\section{Electron repulsion in Be$^{2+}$: a lost factor of two in $s,t,u$}

The mean electron repulsion of a two-electron ion is a six-dimensional integral. For an S state, whose spatial wavefunction is unchanged by a common rotation of both electrons, it reduces to three dimensions. The model here is Be$^{2+}$ with a fixed point nucleus at the origin and the spatial wavefunction
\begin{equation}
\psi=\frac{\zeta^3}{\pi}\,e^{-\zeta(r_1+r_2)},\qquad \zeta=\frac{59}{16}.
\label{eq:psi}
\end{equation}
Atomic units are used: lengths are in bohr and energies in hartree ($E_\mathrm{h}$). The distances $r_1$ and $r_2$ run from the nucleus to the electrons, and $r_{12}$ is the distance between the electrons. Each one-electron factor $\sqrt{\zeta^3/\pi}\,e^{-\zeta r}$ has norm 1, because $4\zeta^3\int_0^\infty r^2e^{-2\zeta r}\,dr=1$. Hence $\psi$ is normalized too. The Hylleraas coordinates are
\begin{equation}
s=r_1+r_2,\qquad t=r_1-r_2,\qquad u=r_{12}.
\end{equation}

\subsection{A wrong attempt}

\textbf{This attempt is wrong and ends in a wrong answer.} It starts from the volume element $\pi^2u(s^2-t^2)\,ds\,dt\,du$. The integrand is even in $t$, so the attempt keeps $t\ge 0$ and writes
\begin{equation}
\left\langle\frac1{r_{12}}\right\rangle_{\mathrm{wrong}}
=\frac{\zeta^6}{\pi^2}\int_0^\infty ds\,e^{-2\zeta s}\int_0^s du\int_0^u dt\;\pi^2(s^2-t^2).
\label{eq:wrong}
\end{equation}
The factor $u$ of the volume element has cancelled against $1/r_{12}=1/u$. The two inner integrals give $5s^4/12$, and $\int_0^\infty s^4e^{-2\zeta s}\,ds=3/(4\zeta^5)$. The wrong answer is therefore
\begin{equation}
\left\langle\frac1{r_{12}}\right\rangle_{\mathrm{wrong}}=\frac{5\zeta}{16}.
\end{equation}

\subsection{The symptom}

Replace $1/r_{12}$ by 1 and keep the same limits and prefactor. The result should be the norm of $\psi$, which is 1. Instead,
\begin{equation}
\zeta^6\int_0^\infty ds\,e^{-2\zeta s}\int_0^s du\,u\int_0^u dt\,(s^2-t^2)
=\zeta^6\cdot\frac{4}{15}\cdot\frac{15}{8\zeta^6}=\frac12 .
\end{equation}
Half of the probability is missing.

\subsection{The faulty line}

The fault is in Eq.~(\ref{eq:wrong}). Points with $t>0$ have electron 1 farther from the nucleus, and points with $t<0$ have electron 2 farther out. Both sets belong to the integral. Evenness in $t$ permits the restriction to $t\ge0$ if the prefactor is doubled from $\pi^2$ to $2\pi^2$. The attempt restricted the range and left the prefactor alone.

\subsection{The mended derivation}

\textbf{Step 1: remove the rotations.} The integrand depends on $r_1$, $r_2$ and $r_{12}$. The direction of electron 1 contributes $4\pi$, and the azimuth of electron 2 about that direction contributes $2\pi$. With $\theta$ the angle between the two position vectors, what remains is $8\pi^2r_1^2r_2^2\sin\theta\,dr_1\,dr_2\,d\theta$.

\textbf{Step 2: replace the angle by a distance.} The cosine law is $r_{12}^2=r_1^2+r_2^2-2r_1r_2\cos\theta$. At fixed $r_1$ and $r_2$ it gives $r_{12}\,dr_{12}=r_1r_2\sin\theta\,d\theta$, so that
\begin{equation}
d^3r_1\,d^3r_2\;\rightarrow\;8\pi^2\,r_1r_2r_{12}\,dr_1\,dr_2\,dr_{12},
\qquad |r_1-r_2|\le r_{12}\le r_1+r_2 .
\end{equation}

\textbf{Step 3: change to $s,t,u$.} From $r_1=(s+t)/2$ and $r_2=(s-t)/2$ follow $r_1r_2=(s^2-t^2)/4$ and $dr_1\,dr_2=\frac12\,ds\,dt$. The element becomes
\begin{equation}
\pi^2u(s^2-t^2)\,ds\,dt\,du,\qquad |t|\le u\le s,\quad 0\le s<\infty .
\end{equation}
For an integrand even in $t$, this equals
\begin{equation}
2\pi^2u(s^2-t^2)\,ds\,dt\,du,\qquad 0\le t\le u\le s .
\end{equation}

\textbf{Step 4: integrate.} The norm is now 1, and the repulsion is
\begin{equation}
\left\langle\frac1{r_{12}}\right\rangle
=2\zeta^6\int_0^\infty\frac{5s^4}{12}\,e^{-2\zeta s}\,ds=\frac{5\zeta}{8}.
\label{eq:right}
\end{equation}
The same element gives the mean separation $\langle r_{12}\rangle=35/(16\zeta)$.

\textbf{Step 5: check without $s,t,u$.} The average of $1/r_{12}$ over $\theta$ is the reciprocal of the larger of $r_1$ and $r_2$. The two orderings contribute equally, so
\begin{equation}
\left\langle\frac1{r_{12}}\right\rangle
=32\zeta^6\int_0^\infty dr_1\,r_1e^{-2\zeta r_1}\int_0^{r_1}dr_2\,r_2^2e^{-2\zeta r_2}
=\frac{5\zeta}{8},
\end{equation}
in agreement with Eq.~(\ref{eq:right}).

\subsection{Size of the error in Be$^{2+}$}

With $\zeta=59/16$ the two results are:

\begin{center}
\begin{tabular}{lcc}
 & $\langle 1/r_{12}\rangle$ in $E_\mathrm{h}$ & in eV \\
\hline
Wrong, $5\zeta/16$ & 1.152 & 31.36 \\
Correct, $5\zeta/8$ & 2.305 & 62.71 \\
\end{tabular}
\end{center}

The slip makes the repulsion too small by 1.152 $E_\mathrm{h}$, or 31.36 eV, which is half of the correct value. If the kinetic energy and the nuclear attraction are computed correctly as one-electron integrals, the total energy comes out too low by the same amount.

The wrong curve has half the height of the correct one at every separation $u>0$. Plotted is the contribution to $\langle 1/r_{12}\rangle$ per unit of $u$, after integration over $s$ and $t$, with $\zeta=59/16$ held fixed. The areas under the two curves over all $u$ are the two results, $5\zeta/16$ and $5\zeta/8$.

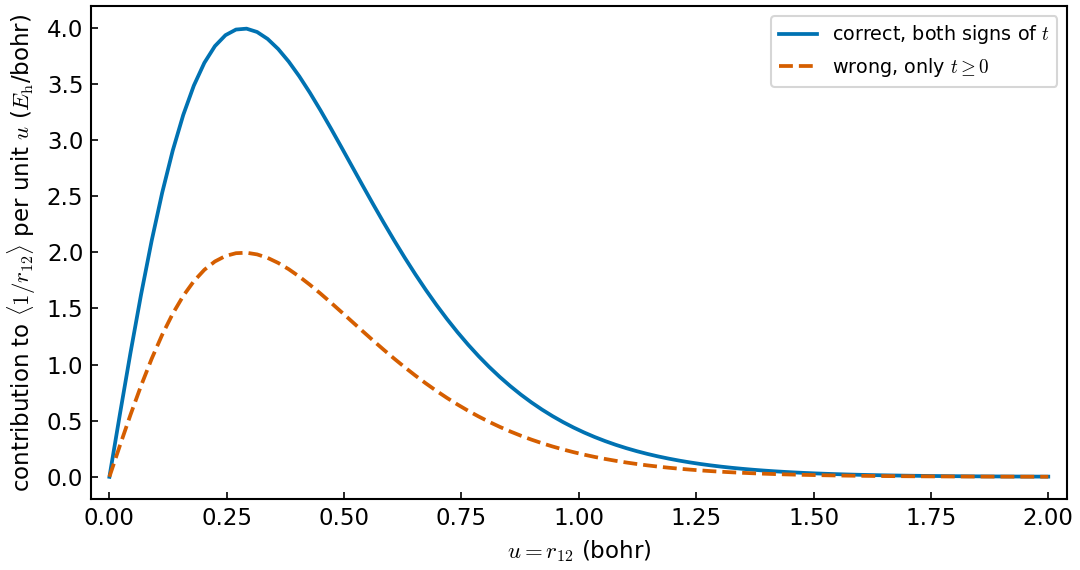

A quotient of two integrals can hide the slip. If numerator and norm are both taken over $t\ge0$ with prefactor $\pi^2$, their ratio is $(5\zeta/16)/(1/2)=5\zeta/8$, and the missing factor cancels. Comparing the norm integral itself with 1 exposes the slip.